Boundary-layer compression of blanket selectivity: Cl atoms on germanium and silicon

Conventions. I count fluxes toward the film as positive. z is the distance from the film surface, n the number density of Cl atoms, and v̄ = √(8kT/πm) their mean speed at temperature T and mass m. A blanket is a flat film that covers its wafer uniformly. Two blankets are etched separately, in identical gas. "Consumed" means that the atom is taken up by the film and leaves it in an etch product. I take steady state throughout.

PROBLEM 1. What the surface does with the atoms it meets

An atom that hits the film is consumed with probability γ, where 0 < γ ≤ 1. The others return to the gas. I assume that the arriving atoms fill one half of a Maxwell distribution, and that the returning atoms fill the other half at the same temperature, thinned by the factor 1 − γ. Find the velocity s that links the consumed flux J to the density nₛ at the surface through J = s nₛ.

Solution. Let A be the density that the gas would have if both halves were as full as the arriving one. For a normal speed u > 0 toward the film, the arriving distribution is

f(u) = A √(m/2πkT) exp(−mu²/2kT).

Two integrals over u from 0 to ∞ are needed:

∫ f du = A/2,  ∫ u f du = A √(kT/2πm) = A v̄/4.

The returning half contributes (1 − γ) times each of these. Densities add, while fluxes subtract:

nₛ = A/2 + (1 − γ)A/2 = A(1 − γ/2),
J = A v̄/4 − (1 − γ)A v̄/4 = γ A v̄/4.

Dividing J by nₛ removes A:

s = (γ v̄/4)/(1 − γ/2), or 1/s = (4/v̄)(1/γ − 1/2).

The denominator is there because nₛ includes the thinned returning half. The arriving flux is therefore larger than nₛv̄/4 by the factor 1/(1 − γ/2). For γ = 1 nothing returns, nₛ is A/2, and s = v̄/2. The second form shows that s rises with γ, so v̄/2 is its largest value.

PROBLEM 2. A stagnant layer in front of the film

Between the film and a well-mixed gas of fixed Cl density n₀ lies a layer of thickness d. In it the Cl atoms are dilute, the temperature is uniform, the gas has no net flow, and no Cl is lost. The atoms diffuse with coefficient D. I identify the density at the lower end of the diffusion profile with the nₛ of Problem 1. Find J and nₛ.

Solution. Without loss in the gas, D d²n/dz² = 0, so the profile is a straight line from nₛ at z = 0 to n₀ at z = d. The flux toward the film is D(n₀ − nₛ)/d, and the surface must consume this same flux:

D(n₀ − nₛ)/d = s nₛ.

I write the two density differences as J times a resistance, n₀ − nₛ = J d/D and nₛ = J/s. Their sum is n₀, which gives

J = n₀/(d/D + 1/s),
nₛ/n₀ = 1/(1 + s d/D).

The layer and the surface act as resistances in series. When s d/D tends to zero at fixed s, J tends to s n₀ and the surface sets the pace. When s d/D tends to infinity at fixed d/D, J tends to n₀D/d, which no longer contains any property of the film.

PROBLEM 3. Two blankets, one layer

Film 1 has the larger transfer velocity, s₁ > s₂. Both blankets see the same n₀, d and D. Find the ratio S = J₁/J₂, show how it changes with d/D, and find out which film controls the change.

Solution. With r = d/D, Problem 2 applied to each blanket gives

S = (r + 1/s₂)/(r + 1/s₁).

At r = 0 the formula gives its intrinsic value S₀ = s₁/s₂. The derivative is

dS/dr = (1/s₁ − 1/s₂)/(r + 1/s₁)²,

which is negative because s₁ > s₂. As r → ∞ at fixed s₁ and s₂, S → 1. A thicker layer thus lowers the consumption ratio steadily toward one.

The surface densities show the mechanism. Since J = s nₛ for each film, S = S₀ · nₛ₁/nₛ₂. The faster film depletes the gas above itself more strongly, and S falls below S₀ by exactly that ratio of densities.

To see which film controls the loss, I subtract one:

S − 1 = (1/s₂ − 1/s₁)/(r + 1/s₁),
S₀ − 1 = s₁(1/s₂ − 1/s₁).

The quotient is

(S − 1)/(S₀ − 1) = 1/(1 + s₁ d/D).

The slow film has dropped out. The excess of the ratio over one is halved at d = D/s₁, whatever s₂ is.

There is also a ceiling. If I let s₁ grow without bound at fixed r > 0, S tends to 1 + D/(s₂d). A more reactive fast film cannot lift the ratio past this value.

PROBLEM 4. From consumed atoms to etched thickness

Film i loses a volume Ωᵢ for each of its atoms removed, and each removed atom carries away νᵢ Cl atoms. All consumed Cl leaves in this product. Find the ratio of etch rates and its limit for large d/D.

Solution. A flux Jᵢ removes Jᵢ/νᵢ film atoms per area and time, so the surface recedes at the rate Rᵢ = ΩᵢJᵢ/νᵢ. Hence

R₁/R₂ = W S, with W = (Ω₁/ν₁)/(Ω₂/ν₂).

For d/D → ∞ the rate ratio tends to W. The statement that the ratio tends to one belongs to the consumed radicals; it carries over to the thickness when W = 1. If W < 1 while W S₀ > 1, the rate ratio passes through one at a finite layer thickness, because S falls continuously from S₀ to 1 and must meet 1/W on the way. Beyond that thickness film 2 recedes faster, although film 1 still consumes more Cl.

PROBLEM 5. Working backwards

(a) I want a rate ratio of at least Σ. How thick may the layer be? (b) I have measured S and know s₁ and d/D. What is the intrinsic ratio S₀?

Solution. (a) The consumption ratio must reach S* = Σ/W. Setting S = S* gives S*(r + 1/s₁) = r + 1/s₂, and therefore

d* = D (1/s₂ − S*/s₁)/(S* − 1), for 1 < S* < s₁/s₂.

Since S falls with d, every thinner layer meets the target. A target with S* > s₁/s₂ cannot be met at any thickness.

(b) The quotient found in Problem 3 can be solved for S₀:

S₀ = 1 + (S − 1)(1 + s₁ d/D).

The correction multiplies S − 1, not S.

PROBLEM 6. Cl atoms on germanium and silicon

Cl atoms of mass 35.45 amu, at a mole fraction of 0.01, are carried in argon at 100 Pa and 350 K. The stagnant layer is 20 mm thick. I treat a model germanium film (film 1) and a model silicon film (film 2) with these assumed parameters:

D = 0.02 m²/s for Cl in the carrier gas
γ₁ = 0.1, γ₂ = 0.001
Ω₁ = 0.023 nm³, Ω₂ = 0.02 nm³
ν₁ = ν₂ = 4, a tetrachloride product from both films

Find the consumption ratio, the etch rates and their ratio. Then find the layer thickness that allows a rate ratio of 50, and decide whether a more reactive germanium surface or a thinner layer gives more selectivity.

Solution. The mean speed is v̄ = 457 m/s. Problem 1 gives s₁ = 12.0 m/s and s₂ = 0.114 m/s. Their ratio is S₀ = 105, larger than γ₁/γ₂ = 100 because the factor 1/(1 − γ/2) favours the more reactive film.

Now I compare the resistances:

layer: d/D = 1 s/m
germanium surface: 1/s₁ = 0.0831 s/m
silicon surface: 1/s₂ = 8.74 s/m

The layer resistance lies between the two surface resistances. Germanium is limited mainly by transport, silicon mainly by its surface. The Cl density at the surface is 0.0767 n₀ above germanium and 0.897 n₀ above silicon.

The consumption ratio is

S = (d/D + 1/s₂)/(d/D + 1/s₁) = 9.00.

For the rates I need n₀ = (mole fraction) · p/(kT) = 2.07 × 10²⁰ m⁻³. This gives

R₁ = 1.10 nm/s for germanium,
R₂ = 0.106 nm/s for silicon,

and a rate ratio of 10.3. With W = 1.15, this is W S.

The same formulas for other layers, with the gas and the films unchanged, give:

d (mm) | J₁/J₂ | R₁/R₂
d → 0 (formal limit) | 105 | 121
2 | 48.3 | 55.5
20 | 9.00 | 10.3
100 | 2.70 | 3.11
d → ∞ | 1 | 1.15

The excess S − 1 has fallen to half its intrinsic value at d = D/s₁ = 1.66 mm. For a rate ratio of 50, Problem 5 gives S* = 43.5 and d* = 2.42 mm.

The last question has a clear answer in this model. If every Cl atom that hits the germanium were consumed, γ₁ = 1, the 20 mm layer would give S = 9.70. That stays below the ceiling 1 + D/(s₂d) = 9.74. Thinning the layer to 2 mm with γ₁ unchanged gives S = 48.3, which is larger. The thinner layer wins.

The curves for the two germanium surfaces draw together under the ceiling as the layer thickens, so a more reactive surface gains less and less, while a thinner layer raises the ratio on both. Plotted is the consumption ratio S against d for γ₁ = 0.1 and γ₁ = 1, together with the ceiling 1 + D/(s₂d). The silicon film, with γ₂ = 0.001, the temperature of 350 K and D = 0.02 m²/s are held fixed.

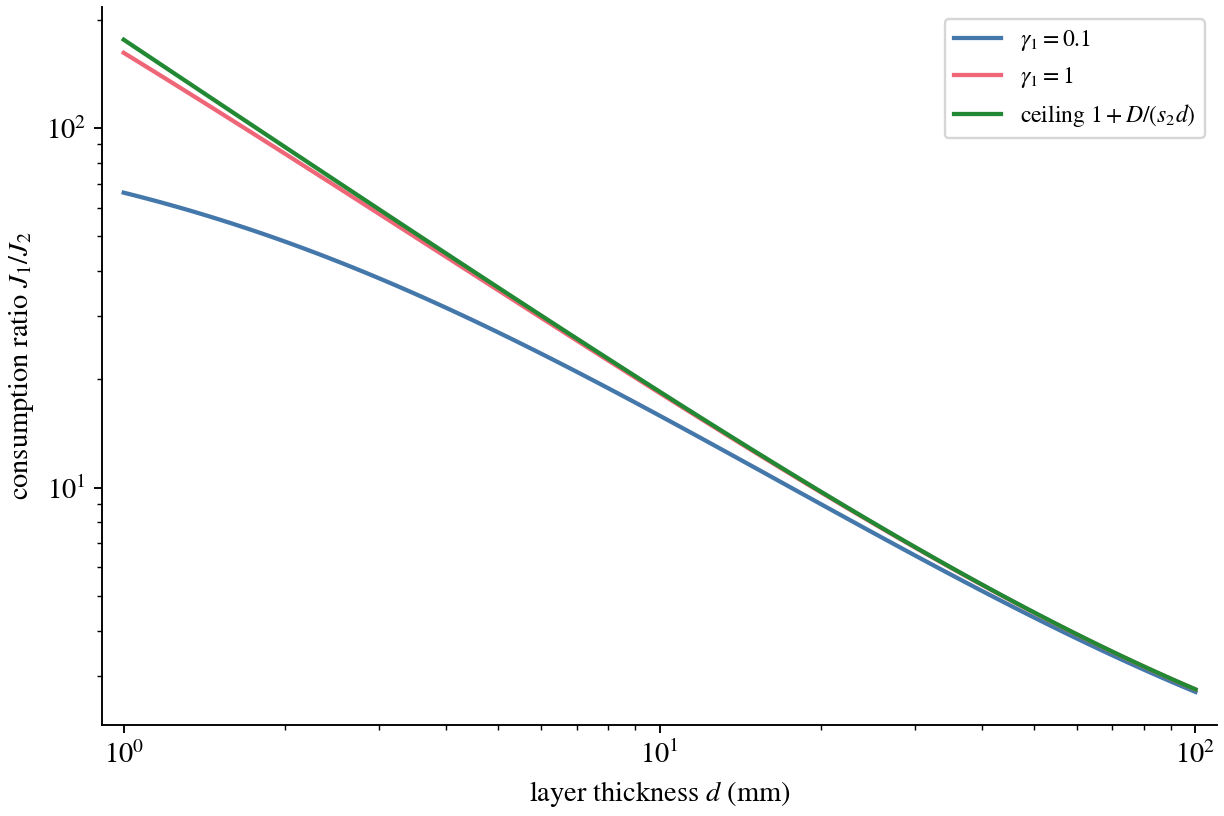

The reverse reading matters as well. If I took the ratio S = 9.00 from the 20 mm layer as the ratio of the two transfer velocities, I would understate it by a factor of 11.7. Part (b) of Problem 5 restores it: 1 + (S − 1)(1 + s₁d/D) = 105.

These numbers belong to the model films, since they rest on the assumed D, γ, Ω and ν. The compression itself follows from two premises: a surface flux proportional to the local density, and a common diffusion resistance in front of each blanket.